# Why the s-wave scattering of slow electrons vanishes in argon

An s wave stops scattering at a wave number $k>0$ where its phase shift $\delta_0$ passes through zero. Follow the dotted line in Fig. 1 upward: it starts in the shaded region and leaves it at the solid curve. A vertical line at positive scattering length $A$ never enters that region. The reason lies in the first two terms at small $k$,

$$\tan\delta_0\approx -Ak-\frac{\pi\alpha}{3}k^2,$$

where $\alpha$ is the atom's polarizability. For $A<0$ the first term is positive. The second is negative, although the polarization tail $-\alpha/(2r^4)$ attracts: the first term weights the tail as if the wave grew like $kr$ forever, whereas it levels off like $\sin kr$. The second term takes back the overcounted attraction and, growing as $k^2$, overtakes the first.

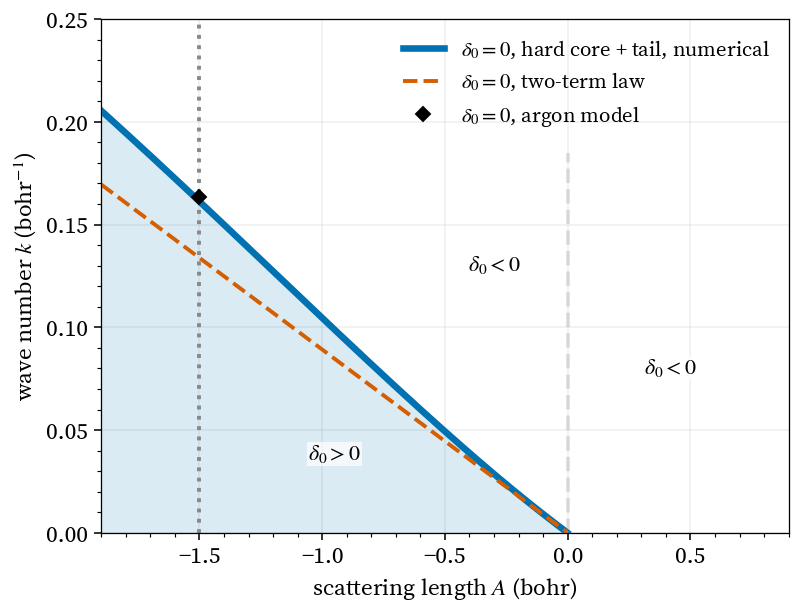

**Figure 1.** Zeros of the s-wave phase shift for a hard core with a polarization tail, $\alpha=10.705$ bohr³ (solid: numerical; dashed: two-term law). The core radius sets $A$. Diamond: argon model potential, tuned to $A=-1.5$ bohr (dotted line). Phases start from zero at $k=0$; the $3\pi$ due to argon's core nodes is omitted.

The dashed line merges with the solid curve only near $A=0$, where the crossing moves to small $k$. At the dotted line it runs about 0.03 bohr⁻¹ too low, so higher terms matter there. Yet the diamond lies almost on the solid curve: replacing argon's interior by an impenetrable sphere, with $A$ and $\alpha$ kept, barely moves the zero. For these two cores, the higher terms must therefore have nearly the same net effect on its position. The diamond's height, inserted in $E=k^2/2$ (atomic units), gives 0.36 eV. There the model gas is nearly transparent, with mainly the p wave still scattering.